# What is the highest cell supply that still permits an SRAM write with a negative bitline?

I have a six-transistor SRAM cell whose supply $V_C$ can be lowered during a write. The wordline level $V_{WL}$ is set separately, and the bitline on the side being written low can be driven to $-B$. How do I derive the highest $V_C$ at which the access transistor pulls the high node down to a chosen level $V_M$? I would like to see where each term comes from, and why checking the currents at one voltage is enough. My test case has the wordline boosted by 100 mV and the bitline grounded.

---

## Answer

For square-law transistors, and with the opposite storage node held at ground, the limit is

$$
V_{C,\max}=|V_{tp}|+\sqrt{\frac{2\beta_a}{\beta_p}\left[(V_{WL}+B-V_{tn})(V_M+B)-\frac{(V_M+B)^2}{2}\right]} .
$$

It follows from equating two currents at the node voltage $V_M$: the pull-up is saturated there, and the access transistor is in its triode region.

### Premises and conventions

All voltages are measured from the cell's ground. The node to be written low has voltage $V$ and starts at $V=V_C$. The opposite node has voltage $w$ and starts at $w=0$.

1. The access transistor is n-channel, with gain factor $\beta_a$ and threshold $V_{tn}>0$. The pull-up is p-channel, with gain factor $\beta_p$ and threshold magnitude $|V_{tp}|$. Each gain factor is mobility times gate capacitance per area times width over length.
2. The thresholds are constants. Subthreshold, junction and gate currents are set to zero.
3. The levels $V_C$, $V_{WL}$ and $-B$ are constant while the wordline is on, with $B\ge 0$.
4. The target $V_M$ is a fixed number, independent of $V_C$. It satisfies $0\le V_M\le |V_{tp}|$, $V_M<V_{WL}-V_{tn}$ and $V_M+B>0$.
5. The write criterion is that $V$ can be pulled down to $V_M$ while $w=0$. A later section releases $w$.

Two abbreviations shorten the algebra:

$$
u=V_{WL}-V_{tn},\qquad r=\frac{\beta_a}{\beta_p}.
$$

I also write $[z]_+=\max(z,0)$.

The square law can be stated as an integral over the channel potential $x$. For an n-channel device with gate voltage $V_G$, source voltage $V_S$ and drain voltage $V_D\ge V_S$,

$$
I=\beta\int_{V_S}^{V_D}[V_G-V_t-x]_+\,dx .
$$

The integrand is proportional to the mobile charge at potential $x$. If it stays positive up to the drain, the integral gives the triode current. If it reaches zero before the drain, raising $V_D$ adds nothing, and the current is saturated. For a p-channel device the integrand is $[x-V_G-|V_{tp}|]_+$, integrated from drain to source.

### Step 1: the access current

The bitline at $-B$ is the source of the access transistor, and the storage node is its drain. The current leaving the node is therefore

$$
I_a(V)=\beta_a\int_{-B}^{V}[u-x]_+\,dx .
$$

At $V=V_M$ the premise $V_M<u$ keeps the integrand positive over the whole range. The device is in its triode region, and

$$
I_a(V_M)=\beta_a\int_{-B}^{V_M}(u-x)\,dx
=\frac{\beta_a}{2}\left[(u+B)^2-(u-V_M)^2\right].
$$

To recover the usual terminal-voltage form, write $u-V_M=(u+B)-(V_M+B)$ and expand the second square:

$$
I_a(V_M)=\beta_a\left[(u+B)(V_M+B)-\frac{(V_M+B)^2}{2}\right].
$$

Here $u+B=V_{WL}+B-V_{tn}$ is the gate overdrive, and $V_M+B$ is the drain-source voltage. The negative bitline enters both.

### Step 2: the pull-up current

The pull-up has its source at $V_C$, its gate at $w=0$ and its drain at $V$. It feeds the node with

$$
I_p(V)=\beta_p\int_V^{V_C}[x-|V_{tp}|]_+\,dx .
$$

Take $V_C>|V_{tp}|$, so that the device is on. Since $V_M\le |V_{tp}|$, the part of the range below $|V_{tp}|$ contributes nothing when $V=V_M$. Hence

$$
I_p(V_M)=\beta_p\int_{|V_{tp}|}^{V_C}(x-|V_{tp}|)\,dx
=\frac{\beta_p}{2}(V_C-|V_{tp}|)^2 .
$$

This is the saturation current. It does not contain $V_M$, because every node voltage at or below $|V_{tp}|$ leaves the pull-up saturated.

### Step 3: why one voltage is enough

The node must pass through every voltage between $V_C$ and $V_M$, so a comparison at $V_M$ alone needs a justification. Let $C$ be a constant, positive node capacitance. With $w=0$ the pull-down transistor of this node is off, and charge conservation gives

$$
C\frac{dV}{dt}=-N(V),\qquad N(V)=I_a(V)-I_p(V).
$$

Differentiating the two integrals with respect to their limits gives

$$
\frac{dN}{dV}=\beta_a[u-V]_+ +\beta_p[V-|V_{tp}|]_+\ge 0
$$

for $V_M\le V\le V_C$. The net discharge current therefore has its smallest value at $V_M$. There are three cases.

- **$N(V_M)>0$.** Then $N(V)\ge N(V_M)>0$ over the whole descent. The node reaches $V_M$ within a time $C(V_C-V_M)/N(V_M)$.
- **$N(V_M)<0$.** At the starting point $I_p(V_C)=0$ and $I_a(V_C)>0$, so $N(V_C)>0$. By continuity $N$ vanishes at some voltage between $V_M$ and $V_C$. The node cannot pass that equilibrium, and the write criterion fails.
- **$N(V_M)=0$.** The target is itself an equilibrium. The node approaches it from above without reaching it in finite time, because $N$ has a bounded slope.

The static condition is therefore $N(V_M)\ge 0$. Equality marks the limit, and a write in finite time needs the strict inequality.

### Step 4: solve for the supply

Insert the two currents into $I_p(V_M)\le I_a(V_M)$:

$$
\frac{\beta_p}{2}(V_C-|V_{tp}|)^2
\le
\beta_a\left[(u+B)(V_M+B)-\frac{(V_M+B)^2}{2}\right].
$$

Multiply by $2/\beta_p$, which is positive. Both sides are nonnegative and $V_C-|V_{tp}|>0$, so taking the positive square root preserves the inequality:

$$
V_C\le |V_{tp}|+\sqrt{2r\left[(u+B)(V_M+B)-\frac{(V_M+B)^2}{2}\right]}=V_{C,\max}.
$$

If $V_C\le |V_{tp}|$, the pull-up is off and cannot oppose the write. Those supplies also satisfy the inequality, so the result covers them too.

The difference-of-squares form of Step 1 gives an equivalent expression:

$$
V_{C,\max}=|V_{tp}|+\sqrt{r\left[(u+B)^2-(u-V_M)^2\right]} .
$$

### What happens when the opposite node is released?

So far $w$ was held at zero. Now let it move, with the complementary bitline held at a level no lower than $V_C$. At $w=0$ no device attached to the opposite node can pull it lower, so $w\ge 0$ throughout.

A positive $w$ reduces the integrand $[x-w-|V_{tp}|]_+$ of the pull-up. It can also turn on the pull-down of the node being written, which removes charge from that node while $V>0$. Both effects leave the net discharge current at least as large as $N(V)$ for $V\ge V_M$. A supply with $V_C<V_{C,\max}$ therefore still brings the node to $V_M$, and the node cannot climb back above $V_M$ while the wordline is on.

Two further conditions make the cell flip:

$$
V_M<V_{tn},\qquad V_C>V_M+|V_{tp}| .
$$

The first turns off the pull-down of the opposite node once $V\le V_M$. The second keeps that node's pull-up on. The opposite node then rises toward $V_C$, and once $w>V_C-|V_{tp}|$, the pull-up that resisted the write is off.

With $w$ free, $V_C<V_{C,\max}$ is thus sufficient for reaching $V_M$, and together with the two further conditions it is sufficient for the flip. With $w$ held at zero, $V_C<V_{C,\max}$ is both necessary and sufficient for reaching $V_M$ in finite time.

### Supply collapse and bitline voltage

Let $V_{DD}$ be the cell supply before any assist. The collapse needed for a given $B$ is

$$
\Delta V_C=\max\left(0,\;V_{DD}-V_{C,\max}\right).
$$

The same balance can be solved for the bitline voltage that makes a collapse unnecessary. Set $V_{C,\max}=V_{DD}$ in the difference-of-squares form:

$$
(u+B)^2=\frac{(V_{DD}-|V_{tp}|)^2}{r}+(u-V_M)^2 .
$$

Since $u+B>0$, the positive root applies:

$$
B_0=\sqrt{\frac{(V_{DD}-|V_{tp}|)^2}{r}+(u-V_M)^2}-u .
$$

If $B_0\le 0$, a grounded bitline already suffices.

To compare the two assists, let $D=V_{C,\max}-|V_{tp}|$ and differentiate $D^2=r[(u+B)^2-(u-V_M)^2]$:

$$
\frac{\partial V_{C,\max}}{\partial B}=\frac{r(u+B)}{D},
\qquad
\frac{\partial V_{C,\max}}{\partial V_{WL}}=\frac{r(V_M+B)}{D}.
$$

Because $u>V_M$, the first derivative is the larger. A small step of the bitline below ground raises the permitted supply more than an equal step of the wordline. The reason is visible in Step 1: the wordline changes the overdrive, while the bitline changes both the overdrive and the drain-source voltage.

### Numerical illustration: boosted wordline, grounded bitline

Take a model cell with $V_{DD}$ = 0.8 V. The wordline is boosted by 100 mV above $V_{DD}$, so $V_{WL}$ = 0.90 V, and the grounded bitline means $B=0$. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $V_{tn}$ | 0.35 V |
| $\lvert V_{tp}\rvert$ | 0.30 V |
| $V_M$ | 0.12 V |
| $\beta_a/\beta_p$ | 1.5 |

These values satisfy the premises on $V_M$. With $B=0$ the limit becomes

$$
V_{C,\max}=|V_{tp}|+\sqrt{2r\left[(V_{WL}-V_{tn})V_M-\frac{V_M^2}{2}\right]} .
$$

The square bracket equals 0.0588 $\mathrm{V^2}$, which gives

**$V_{C,\max}$ = 0.720 V.**

The cell supply must therefore collapse by 80.0 mV from $V_{DD}$. Without the boost, the same formula gives a limit of 0.675 V and a collapse of 125 mV. The boost thus saves 45.3 mV of collapse.

The current balance also shows what happens if the wordline is boosted but the supply stays at $V_{DD}$. With $w=0$, the node stops where the two currents are equal. For a stopping voltage below both $|V_{tp}|$ and $u$, that balance reads $r[u^2-(u-V)^2]=(V_{DD}-|V_{tp}|)^2$, so

$$
V_{\text{stop}}=u-\sqrt{u^2-\frac{(V_{DD}-|V_{tp}|)^2}{r}} .
$$

This is 0.181 V, above the target of 0.12 V. In this model cell the boost alone does not meet the write criterion. Lowering the supply to 0.720 V brings the balance point down to $V_M$, and any lower supply lets the node reach $V_M$ in finite time.

The access current meets the pull-up current at $V_{\text{stop}}$ when the supply stays at $V_{DD}$, and at $V_M$ when the supply is lowered to $V_{C,\max}$; to the right of each crossing the access current is the larger. The curves show both currents, divided by $\beta_p$, against the node voltage $V$. Held fixed are $w=0$, $B=0$, $V_{WL}$ = 0.90 V, $V_{tn}$ = 0.35 V, $|V_{tp}|$ = 0.30 V and $\beta_a/\beta_p$ = 1.5.

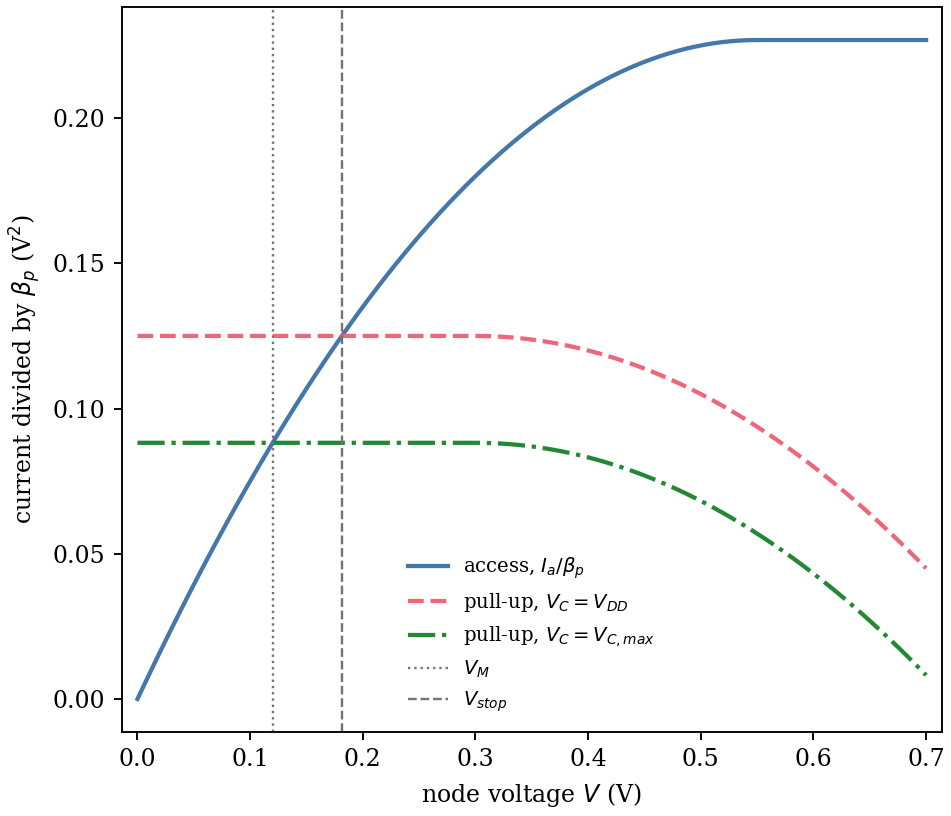

